# Chlorine coverage in SiGe growth from dichlorosilane and germane

I want the steady chlorine coverage of a SiGe surface that grows from SiH$_2$Cl$_2$ and GeH$_4$, written in terms of the germanium fraction $x$ of the film. My route is to count atoms first, which fixes the two desorption fluxes, and then to turn the fluxes into coverages with the rate laws.

## Premises and conventions

All rates are counted per surface site and per unit time. $R_{\rm Si}$ and $R_{\rm Ge}$ are the numbers of Si and Ge atoms built into the film, $r=R_{\rm Si}+R_{\rm Ge}$ is the total growth rate, and

$$x=\frac{R_{\rm Ge}}{R_{\rm Si}+R_{\rm Ge}},\qquad R_{\rm Ge}=x\,r,\qquad R_{\rm Si}=(1-x)\,r .$$

The coverages $\theta_{\rm H}$ and $\theta_{\rm Cl}$ are the fractions of sites that hold an H or a Cl atom. I assume the following.

1. All Si comes from SiH$_2$Cl$_2$ and all Ge from GeH$_4$. Each molecule that reacts leaves its Si or Ge atom in the film and all its H and Cl atoms on the surface.
2. H and Cl are not buried. They stay on the growing surface until they desorb, and the number of surface sites is constant.
3. All Cl leaves as HCl, with the rate $J_{\rm HCl}=k_{\rm C}\theta_{\rm H}\theta_{\rm Cl}$ in molecules. The product of coverages means that H and Cl are randomly mixed.
4. The remaining H leaves as H$_2$, with the rate $J_{\rm H_2}=k_{\rm H}\theta_{\rm H}/2$ in molecules. Thus $k_{\rm H}$ is the first-order constant for the loss of H atoms by this path, and the factor $1/2$ converts atoms to molecules.
5. Adsorption of H$_2$ and HCl from the gas is neglected.
6. Adsorption of the precursors needs vacant sites, so growth requires $\theta_{\rm H}+\theta_{\rm Cl}<1$.

The constants $k_{\rm H}$ and $k_{\rm C}$ are positive effective values for the alloy surface at the temperature and composition considered.

## Counting the atoms

Each Si atom brings two H and two Cl atoms, and each Ge atom brings four H atoms. With premises 1 to 5 the coverages therefore obey

$$\frac{d\theta_{\rm Cl}}{dt}=2R_{\rm Si}-J_{\rm HCl},$$

$$\frac{d\theta_{\rm H}}{dt}=2R_{\rm Si}+4R_{\rm Ge}-J_{\rm HCl}-2J_{\rm H_2}.$$

The HCl flux appears in both lines because each HCl molecule removes one atom of each kind. The H$_2$ flux carries a factor 2 because each molecule removes two H atoms.

In the steady state both derivatives vanish. The chlorine line gives

$$J_{\rm HCl}=2R_{\rm Si}.$$

I insert this in the hydrogen line:

$$2R_{\rm Si}+4R_{\rm Ge}-2R_{\rm Si}-2J_{\rm H_2}=0
\quad\Longrightarrow\quad J_{\rm H_2}=2R_{\rm Ge}.$$

The hydrogen of dichlorosilane equals its chlorine in number, so the HCl flux uses up an amount of H equal to what dichlorosilane supplies. The surplus that must leave as H$_2$ equals the four H atoms of each germane molecule. This is a statement about net numbers: the balances do not label the H atoms by their origin.

## From fluxes to coverages

The rate law for H$_2$ now fixes the hydrogen coverage:

$$\frac{k_{\rm H}\theta_{\rm H}}{2}=2R_{\rm Ge}
\quad\Longrightarrow\quad
\theta_{\rm H}=\frac{4R_{\rm Ge}}{k_{\rm H}}=\frac{4x\,r}{k_{\rm H}} .$$

For $x>0$ and $r>0$ this is positive, and I may divide the HCl rate law by it:

$$\theta_{\rm Cl}=\frac{2R_{\rm Si}}{k_{\rm C}\theta_{\rm H}}
=\frac{2R_{\rm Si}}{k_{\rm C}}\,\frac{k_{\rm H}}{4R_{\rm Ge}}
=\frac{k_{\rm H}}{2k_{\rm C}}\,\frac{R_{\rm Si}}{R_{\rm Ge}} .$$

With $R_{\rm Si}/R_{\rm Ge}=(1-x)/x$ the result is

$$\boxed{\;\theta_{\rm Cl}=\frac{k_{\rm H}}{2k_{\rm C}}\,\frac{1-x}{x}\;}$$

The total growth rate has cancelled. If I double $R_{\rm Si}$ and $R_{\rm Ge}$ together, $\theta_{\rm H}$ doubles. The HCl rate then doubles at unchanged $\theta_{\rm Cl}$, which is what the doubled chlorine supply requires. At fixed $k_{\rm H}$, $k_{\rm C}$ and $x$, a change of growth rate thus shifts the hydrogen coverage and leaves the chlorine coverage alone.

## Where a growing steady state exists

The atom balances do not yet know that sites are limited. Premise 6 adds

$$\frac{4x\,r}{k_{\rm H}}+\frac{k_{\rm H}}{2k_{\rm C}}\frac{1-x}{x}<1 .$$

Since the first term is positive for a growing film with $x>0$, the second must be below 1. Multiplying by $2k_{\rm C}x$ gives $k_{\rm H}(1-x)<2k_{\rm C}x$, hence

$$x>x_{\min}=\frac{k_{\rm H}}{k_{\rm H}+2k_{\rm C}} .$$

If the rate constants vary with composition, they are to be taken at the $x$ being tested. For an allowed $x$, the same inequality limits the growth rate:

$$r<r_{\max}=\frac{k_{\rm H}}{4x}\,(1-\theta_{\rm Cl}).$$

The case $x=0$ needs a separate look, because I divided by $\theta_{\rm H}$. Without germane, the balances demand $J_{\rm H_2}=0$, so $\theta_{\rm H}=0$. Then $J_{\rm HCl}=0$ as well, which contradicts $J_{\rm HCl}=2R_{\rm Si}>0$. Under these premises, dichlorosilane alone has no growing steady state: each H$_2$ molecule that desorbs leaves two Cl atoms without partners.

## Does the surface return to this state?

I hold $R_{\rm Si}$ and $R_{\rm Ge}$ fixed and disturb the coverages slightly. Differentiating the right-hand sides of the balances, in the order $(\theta_{\rm H},\theta_{\rm Cl})$, gives the matrix

$$M=\begin{pmatrix}-k_{\rm C}\theta_{\rm Cl}-k_{\rm H} & -k_{\rm C}\theta_{\rm H}\\ -k_{\rm C}\theta_{\rm Cl} & -k_{\rm C}\theta_{\rm H}\end{pmatrix}.$$

Its trace and determinant are

$$\operatorname{tr}M=-(k_{\rm H}+k_{\rm C}\theta_{\rm H}+k_{\rm C}\theta_{\rm Cl})<0,\qquad
\det M=k_{\rm H}k_{\rm C}\theta_{\rm H}>0 .$$

For a two-by-two real matrix, a negative trace with a positive determinant means that both eigenvalues have negative real parts. Small disturbances therefore decay, and the steady state is locally stable at prescribed incorporation rates.

## Temperature at fixed composition

Suppose both constants follow Arrhenius laws with a common prefactor $\nu$ and barriers $E_{\rm H}$ and $E_{\rm C}$, all independent of temperature:

$$k_{\rm H}=\nu e^{-E_{\rm H}/k_{\rm B}T},\qquad k_{\rm C}=\nu e^{-E_{\rm C}/k_{\rm B}T}.$$

The prefactor cancels in the ratio, and for $0<x<1$

$$\theta_{\rm Cl}=\frac{1-x}{2x}\,e^{-(E_{\rm H}-E_{\rm C})/k_{\rm B}T},\qquad
\left(\frac{\partial\ln\theta_{\rm Cl}}{\partial T}\right)_x=\frac{E_{\rm H}-E_{\rm C}}{k_{\rm B}T^2}.$$

For $E_{\rm H}>E_{\rm C}$, heating at fixed $x$ raises the chlorine coverage, since $k_{\rm H}$ grows by a larger factor than $k_{\rm C}$.

## Numerical illustration

I take a model SiGe surface with $x=$ 0.5 at 550 °C, that is, 823.15 K. The kinetic parameters are assumed: a common prefactor $\nu=$ 10¹⁴ s$^{-1}$, barriers $E_{\rm H}=$ 2.2 eV and $E_{\rm C}=$ 2.1 eV, and a growth rate $r=$ 0.5 atoms per site per second. The numbers below belong to this model.

The rate constants follow from the Arrhenius laws:

- $k_{\rm H}=$ 3.39 s$^{-1}$
- $k_{\rm C}=$ 13.9 s$^{-1}$

At this composition $(1-x)/x=$ 1, and the boxed formula gives $\theta_{\rm Cl}=$ 0.122.

The hydrogen coverage is $\theta_{\rm H}=4xr/k_{\rm H}=$ 0.295, which leaves a vacant fraction of 0.583. The site condition is met: $r$ lies below $r_{\max}=$ 1.49 s$^{-1}$. With the two rate constants held at these values, the lower composition limit is $x_{\min}=$ 0.109, below the chosen $x$.

The plot below shows the two coverages from the balances and their sum against $x$, with $k_{\rm H}$ and $k_{\rm C}$ held at these values and $r=$ 0.5 s$^{-1}$. Toward small $x$ the chlorine coverage rises steeply and reaches 1 at $x_{\min}$, while the hydrogen coverage falls in proportion to $x$. Because hydrogen also takes sites, the sum reaches 1 slightly above $x_{\min}$, and only compositions to the right of that crossing allow growth at this rate.

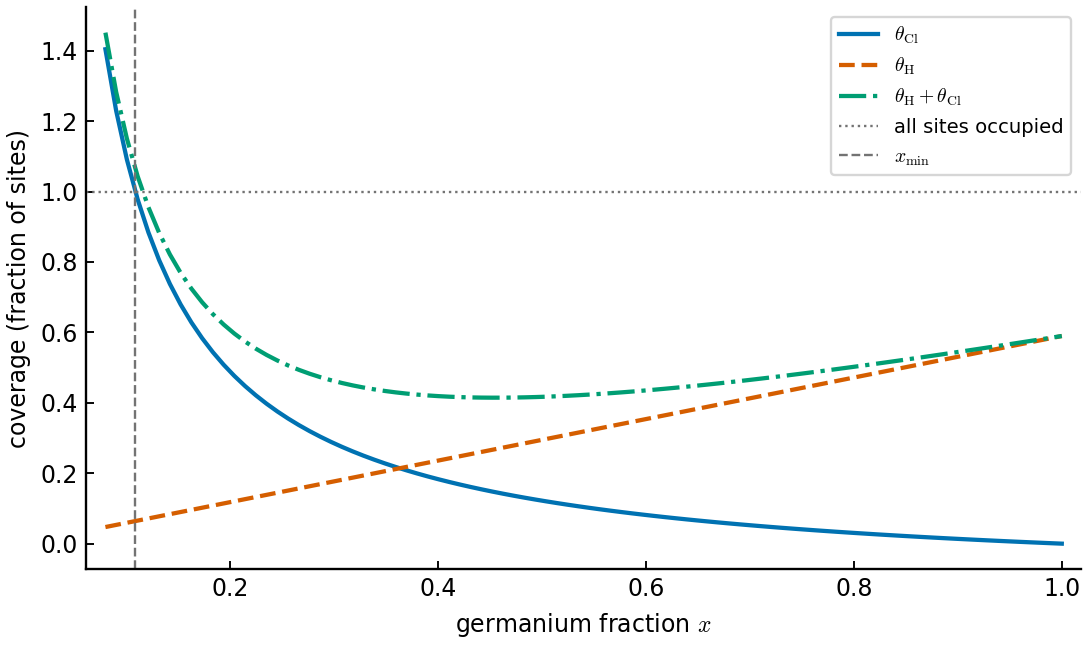

Putting the coverages back into the rate laws gives $J_{\rm HCl}=$ 0.500 and $J_{\rm H_2}=$ 0.500 molecules per site per second. These equal $2R_{\rm Si}$ and $2R_{\rm Ge}$, so both atom balances close at a chlorine coverage of 0.122.